# Coleman's condition and idempotency as the mark of a determinant

## Conventions and statement

Let $N$ electrons occupy a space spanned by $M$ orthonormal spin orbitals, with $M$ finite and $1\le N<M$. The creation and annihilation operators obey $\{a_i,a_j^\dagger\}=\delta_{ij}$ and $\{a_i,a_j\}=0$. An ensemble is an operator $\hat D=\sum_k w_k|\Psi_k\rangle\langle\Psi_k|$ built from normalized $N$-electron states, with $w_k>0$ and $\sum_k w_k=1$. A pure state is the case of a single term. The one-particle density matrix, with no sum over spin, is

$$\gamma_{ij}=\operatorname{Tr}\big(\hat D\,a_j^\dagger a_i\big).\tag{1}$$

It is Hermitian and linear in $\hat D$. Its eigenvectors are the natural spin orbitals, and its eigenvalues $n_i$ are the occupation numbers. A one-body operator $\hat h=\sum_{ij}h_{ij}a_i^\dagger a_j$ has the mean value $\operatorname{Tr}(h\gamma)$.

For a determinant, Eq. (1) gives the orthogonal projector $P$ onto the span of its $N$ orbitals. Conversely, a rank-$N$ projector $P$ fixes a determinant $\Phi_P$ up to a phase, because a unitary mixing $U$ of the occupied orbitals multiplies the state by $\det U$.

Let $\mathcal R$ be the set of matrices that arise from ensembles, and let

$$\mathcal C=\{\gamma=\gamma^\dagger:\ 0\le\gamma\le1,\ \operatorname{Tr}\gamma=N\},$$

where the inequalities mean $0\le\langle u|\gamma|u\rangle\le1$ for every unit vector $u$. Both sets are convex. A member is *extreme* if it cannot be written as $\lambda\gamma'+(1-\lambda)\gamma''$ with $0<\lambda<1$ and two different members $\gamma'$, $\gamma''$. We prove three statements.

1. **Coleman's condition:** $\mathcal R=\mathcal C$.
2. The extreme points of this set are the rank-$N$ projectors.
3. The idempotency defect satisfies

$$\Delta\equiv\operatorname{Tr}(\gamma-\gamma^2)=\sum_i n_i(1-n_i)\ge0,\tag{2}$$

and $\Delta=0$ if and only if $\hat D$ is a single determinant.

## First derivation: constructing the ensemble

### Necessity

Work in the basis of natural spin orbitals. Equation (1) and the relation $a_ia_i^\dagger=1-a_i^\dagger a_i$ give

$$n_i=\sum_k w_k\|a_i\Psi_k\|^2,\qquad 1-n_i=\sum_k w_k\|a_i^\dagger\Psi_k\|^2.\tag{3}$$

Both right-hand sides are nonnegative, so $0\le n_i\le1$. The operator $\sum_i a_i^\dagger a_i$ has the value $N$ on every $\Psi_k$, so $\sum_i n_i=N$. Hence $\mathcal R\subseteq\mathcal C$.

### Sufficiency

Take any $\gamma\in\mathcal C$, diagonalize it, and lay its eigenvalues end to end on a line, in any order. With $L_0=0$ and $L_i=n_1+\dots+n_i$, orbital $i$ is assigned the interval $I_i=[L_{i-1},L_i)$. These intervals cover $[0,N)$ without overlap.

For $0\le t<1$, mark the $N$ points $t,\,t+1,\dots,t+N-1$. A half-open interval of length $n_i\le1$ cannot contain two of them. The points therefore select $N$ different orbitals, which form a determinant $\Phi(t)$. Its density matrix is diagonal, with the entry $\chi_i(t)=1$ if orbital $i$ is selected and $\chi_i(t)=0$ otherwise.

As $t$ runs from 0 to 1, the point $t+m$ sweeps the interval $[m,m+1)$ once. Thus

$$\int_0^1\chi_i(t)\,dt=\sum_{m=0}^{N-1}\operatorname{length}\big(I_i\cap[m,m+1)\big)=n_i.\tag{4}$$

By the linearity of Eq. (1), the ensemble

$$\hat D=\int_0^1|\Phi(t)\rangle\langle\Phi(t)|\,dt\tag{5}$$

has the prescribed density matrix. The selection is constant between consecutive fractional parts of $L_1,\dots,L_{M-1}$, so Eq. (5) is a finite mixture of at most $M$ determinants. Hence $\mathcal C\subseteq\mathcal R$, and statement 1 follows.

### Extreme points

Suppose that $\gamma\in\mathcal C$ has an occupation with $0<n_i<1$. Since the trace is an integer, there is a second fractional occupation $n_j$. For sufficiently small $\eta>0$, both matrices

$$\gamma_\pm=\gamma\pm\eta\,\big(|i\rangle\langle i|-|j\rangle\langle j|\big)$$

lie in $\mathcal C$, and $\gamma$ is their midpoint. An extreme point must therefore have $N$ occupations equal to 1 and the rest equal to 0, which makes it a rank-$N$ projector.

Conversely, let $P=\lambda\gamma'+(1-\lambda)\gamma''$ with $\gamma',\gamma''\in\mathcal C$ and $0<\lambda<1$. For $u$ in the kernel of $P$, the nonnegative numbers $\langle u|\gamma'|u\rangle$ and $\langle u|\gamma''|u\rangle$ have a vanishing weighted sum, so each vanishes. Because $\langle u|\gamma'|u\rangle=\|\gamma'^{1/2}u\|^2$, it follows that $\gamma'u=0$. The same argument applied to $1-P$ gives $\gamma'u=u$ on the range of $P$. Thus $\gamma'=P$, and likewise $\gamma''=P$. This proves statement 2.

### Idempotency

Every term $n_i(1-n_i)$ in Eq. (2) is nonnegative. If $\Delta=0$, then $N$ orbitals are full and the others are empty. Equation (3) now requires, for every $k$, that $a_i\Psi_k=0$ for each empty orbital and $a_i^\dagger\Psi_k=0$ for each full one.

Expand $\Psi_k$ in determinants of natural spin orbitals. The operator $a_i$ maps the determinants that contain orbital $i$ onto linearly independent states, so the first condition removes every determinant that contains an empty orbital. In the same way, the second removes every determinant that lacks a full orbital. One determinant remains, and it is the same for all $k$. Conversely, a determinant has $\gamma^2=\gamma$ and hence $\Delta=0$. This proves statement 3.

## Second derivation: energy bounds and separation

### The variational inequalities

Let $h$ be any Hermitian $M\times M$ matrix, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$. The determinants built from its eigenvectors form a complete set of $N$-electron eigenstates of $\hat h$, each with the sum of its occupied $\varepsilon_i$ as eigenvalue. The variational principle then gives, for every ensemble,

$$\operatorname{Tr}(h\gamma)\ge E_0(h)\equiv\sum_{i=1}^N\varepsilon_i.\tag{6}$$

Equality is attained by the projector onto the first $N$ eigenvectors.

Let $\mathcal E$ be the set of Hermitian matrices that satisfy Eq. (6) for all $h$, and let $\mathcal P$ be the set of finite convex combinations of rank-$N$ projectors. Each such combination comes from a mixture of determinants, so $\mathcal P\subseteq\mathcal R\subseteq\mathcal E$. We show that $\mathcal E=\mathcal C$ and then that $\mathcal E\subseteq\mathcal P$.

### The inequalities are equivalent to Coleman's condition

Let $\gamma\in\mathcal E$. The choices $h=\pm1$ give $\operatorname{Tr}\gamma=N$. For a unit vector $u$, the choice $h=|u\rangle\langle u|$ has $E_0=0$, because $N<M$, and gives $\langle u|\gamma|u\rangle\ge0$. The choice $h=-|u\rangle\langle u|$ has $E_0=-1$ and gives $\langle u|\gamma|u\rangle\le1$. Hence $\gamma\in\mathcal C$.

Now let $\gamma\in\mathcal C$ and let $h$ be arbitrary. The diagonal elements $g_i$ of $\gamma$ in the eigenbasis of $h$ lie in $[0,1]$ and sum to $N$. Choose $\mu$ with $\varepsilon_N\le\mu\le\varepsilon_{N+1}$. Subtracting $\mu(\sum_i g_i-N)=0$ from $\sum_i\varepsilon_ig_i-E_0$ gives

$$\operatorname{Tr}(h\gamma)-E_0(h)=\sum_{i\le N}(\mu-\varepsilon_i)(1-g_i)+\sum_{i>N}(\varepsilon_i-\mu)\,g_i.\tag{7}$$

Every term is nonnegative, so $\gamma\in\mathcal E$. Thus $\mathcal E=\mathcal C$.

### Separation

The Hermitian matrices form a real Euclidean space of dimension $M^2$ with the scalar product $\operatorname{Tr}(AB)$. The rank-$N$ projectors are the orbital rotations $UPU^\dagger$ of any one of them, and they form a compact set because the unitary group is compact. In finite dimension the convex hull of a compact set is compact, so $\mathcal P$ is compact and convex.

By the separating-hyperplane theorem, for any Hermitian $\gamma$ outside $\mathcal P$ there is a Hermitian $h$ such that $\operatorname{Tr}(h\gamma)<\operatorname{Tr}(hP)$ for every rank-$N$ projector $P$. Taking the projector that attains $E_0(h)$ shows that $\gamma$ violates Eq. (6). Hence $\mathcal E\subseteq\mathcal P$, and

$$\mathcal P=\mathcal R=\mathcal E=\mathcal C.$$

This contains statement 1.

### Extreme points

Every member of $\mathcal P$ is a mixture of rank-$N$ projectors, so an extreme point must itself be one. For the converse, fix $P$ and take $h=1-P$. The operator $\hat h$ then counts the electrons outside the range of $P$. Its eigenvalues are nonnegative integers, and the eigenvalue 0 belongs to the single state $\Phi_P$. On the $N$-electron space, therefore, $\hat h\ge1-|\Phi_P\rangle\langle\Phi_P|$. With the weight $W=\langle\Phi_P|\hat D|\Phi_P\rangle$, the ensemble average reads

$$0\le1-W\le N-\operatorname{Tr}(P\gamma).\tag{8}$$

If the right-hand side vanishes, then $W=\sum_k w_k|\langle\Phi_P|\Psi_k\rangle|^2=1$. Every $\Psi_k$ then equals $\Phi_P$ up to a phase, and $\gamma=P$. The affine function $N-\operatorname{Tr}(P\gamma)$ is thus zero at $P$ and positive on the rest of $\mathcal R$. Consequently $P$ cannot be a mixture of two different members, which proves statement 2.

### Idempotency

Apply Eq. (6) with $h=-\gamma$. The minimum $E_0$ is attained by the projector $P$ onto $N$ natural spin orbitals of largest occupation, so $\operatorname{Tr}\gamma^2\le\operatorname{Tr}(P\gamma)$. Since $\Delta=N-\operatorname{Tr}\gamma^2$, Eq. (8) extends to

$$0\le1-W\le N-\operatorname{Tr}(P\gamma)\le\Delta.\tag{9}$$

Hence $\Delta\ge0$, and $\Delta=0$ forces $W=1$, that is, $\hat D=|\Phi_P\rangle\langle\Phi_P|$. The converse follows from $P^2=P$. This proves statement 3.

## What each route assumes

Both routes assume a finite orthonormal spin-orbital basis, a fixed integer $N$, and ensembles unrestricted by spin or spatial symmetry. Neither uses the Hamiltonian of the physical system.

**The first route** introduces Fermi statistics through the anticommutator in Eq. (3), and it rests on the diagonalization of $\gamma$. It uses the integer value of $N$ to cover $[0,N)$ with unit intervals and to find a second fractional occupation. It needs no theorem of convex analysis, and it delivers the determinants and their weights explicitly.

**The second route** introduces Fermi statistics through the spectrum of $\hat h$, in which each spin orbital is filled at most once. It admits every Hermitian $h$ as a probe, including those that mix spins. It uses the variational principle and the separation theorem, with finite $M$ securing compactness. It proves that an ensemble exists without constructing it, and it adds the bound $W\ge1-\Delta$ on the weight of the determinant of leading natural spin orbitals.

**Mixtures are essential** to sufficiency in both routes. For $N=2$ and $M=3$, the occupations $(1,\tfrac{1}{2},\tfrac{1}{2})$ satisfy Coleman's condition. A pure state with $n_1=1$, however, obeys $a_1^\dagger\Psi=0$ by Eq. (3), so that $\Psi=a_1^\dagger(a_1\Psi)$. Since $a_1\Psi$ is a one-electron state, $\Psi$ is a determinant, with occupations $(1,1,0)$. No pure state has the prescribed $\gamma$.

## The 2s²–2p² near degeneracy of beryllium

Consider four electrons with the nonrelativistic Coulomb Hamiltonian of a fixed nucleus of charge $Z$ = 4. As a model, assume unscreened hydrogenic orbitals and a doubly occupied 1s shell; all numbers below belong to this model. Label 1s by $c$, 2s by $s$, and the real 2p orbitals by $x,y,z$, so that $M=10$. The four determinants

$$\Phi_b=a_{c\alpha}^\dagger a_{c\beta}^\dagger a_{b\alpha}^\dagger a_{b\beta}^\dagger|0\rangle,\qquad b=s,x,y,z,$$

are degenerate in the absence of electron repulsion. The $^1S$ states in their span are combinations of $\Phi_s$ and $\Phi_{2p}=(\Phi_x+\Phi_y+\Phi_z)/\sqrt3$.

Write the Coulomb and exchange integrals in charge-density notation as $J_{ab}=(aa|bb)$ and $K_{ab}=(ab|ab)$. With energies measured from that of $\Phi_s$, the Slater–Condon rules give, in the basis $(\Phi_s,\Phi_{2p})$,

$$H=\begin{pmatrix}0&V\\V&d\end{pmatrix},\qquad V=\sqrt3\,K_{sx},$$

$$d=4(J_{cx}-J_{cs})-2(K_{cx}-K_{cs})+J_{xx}+2K_{xy}-J_{ss}.$$

Hydrogenic lengths scale as $1/Z$, so each integral is proportional to $Z$. In units of $ZE_\mathrm h$, where $E_\mathrm h$ is the hartree, the values are:

| Coulomb integral | Value | Exchange integral | Value |
|---|---|---|---|
| $J_{cs}$ | 0.20988 | $K_{cs}$ | 0.02195 |
| $J_{cx}$ | 0.24280 | $K_{cx}$ | 0.01707 |
| $J_{ss}$ | 0.15039 | $K_{sx}$ | 0.02930 |
| $J_{xx}$ | 0.19570 | $K_{xy}$ | 0.01055 |

They give $d$ = 0.831 $E_\mathrm h$ and $V$ = 0.203 $E_\mathrm h$. The state $\Psi=\cos\theta\,\Phi_s-\sin\theta\,\Phi_{2p}$ has the energy $d\sin^2\theta-V\sin2\theta$, which is lowest at $\tan2\theta=V/(d/2)$ with $0<\theta<\pi/4$. The weight of the 2p² configuration is then $\xi=\sin^2\theta$ = 0.0507.

Any two of the four determinants differ in two spin orbitals, so $\gamma$ is diagonal. The two 1s spin orbitals have occupation 1, the two 2s spin orbitals have $1-\xi$ = 0.949, and the six 2p spin orbitals have $\xi/3$ = 0.0169. Equation (2) becomes

$$\Delta=2\xi(1-\xi)+6\,\frac{\xi}{3}\Big(1-\frac{\xi}{3}\Big)=4\xi-\frac{8}{3}\,\xi^2,$$

which equals 0.196. An orbital rotation leaves $\Delta$ unchanged, so no choice of orbitals turns $\Psi$ into a single determinant. Because $V/d$ is independent of $Z$, the model has this same defect for every nuclear charge.

Since $\xi<3/4$, the leading natural spin orbitals are those of $\Phi_s$. The three quantities in Eq. (9) are $1-W=\xi$, $N-\operatorname{Tr}(P\gamma)=2\xi$ and $\Delta$, with the values 0.0507, 0.101 and 0.196.

The three quantities vanish together at $\xi=0$, where $\Psi$ is the single determinant $\Phi_s$. Plotted with $\xi$ as a free parameter and the 1s shell kept full, they stay in the order required by Eq. (9), and $\Delta$ meets $N-\operatorname{Tr}(P\gamma)$ again at $\xi=3/4$, where the 2s and 2p occupations become equal. The vertical line marks the weight of lowest energy, $\xi$ = 0.0507, at which $\Delta$ is nearly four times the missing weight $1-W$ that it bounds.

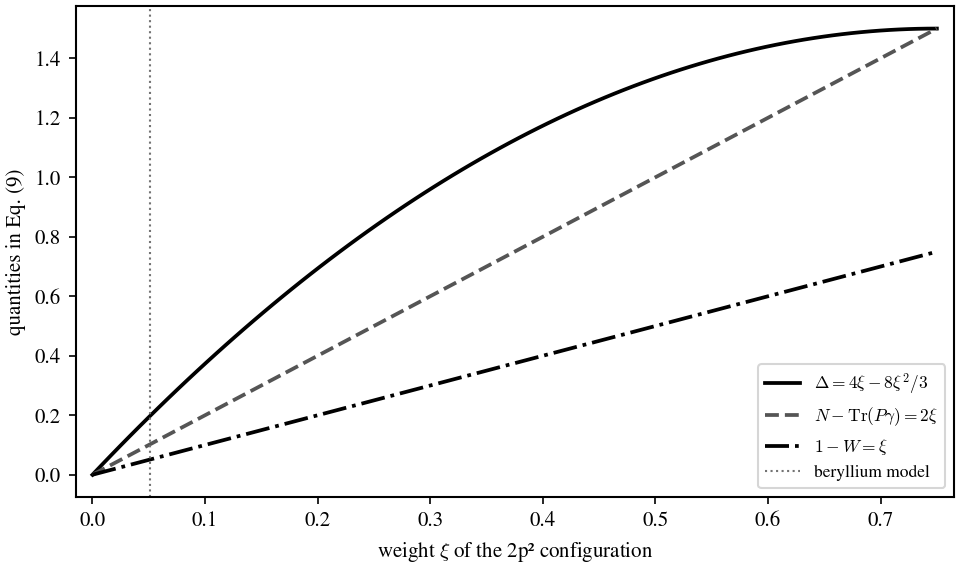

To apply the construction of Eq. (5), order the spin orbitals as $c\alpha$, $c\beta$, then $s,x,y,z$ with spin $\alpha$, then $s,x,y,z$ with spin $\beta$. Each group of four has total length 1, so the points $t+2$ and $t+3$ select the same spatial orbital, and

$$\hat D=(1-\xi)\,|\Phi_s\rangle\langle\Phi_s|+\frac{\xi}{3}\sum_{b=x,y,z}|\Phi_b\rangle\langle\Phi_b|.$$

This mixture has the same $\gamma$ as $\Psi$. Its energy is $\xi(d-2K_{xy})$ = 0.0379 $E_\mathrm h$, whereas that of $\Psi$ is $d/2-\sqrt{d^2/4+V^2}$ = −0.0469 $E_\mathrm h$. An idempotent $\gamma$ fixes the state, and with it the energy, by statement 3; the non-idempotent $\gamma$ of the 2s²–2p² mixing fixes neither.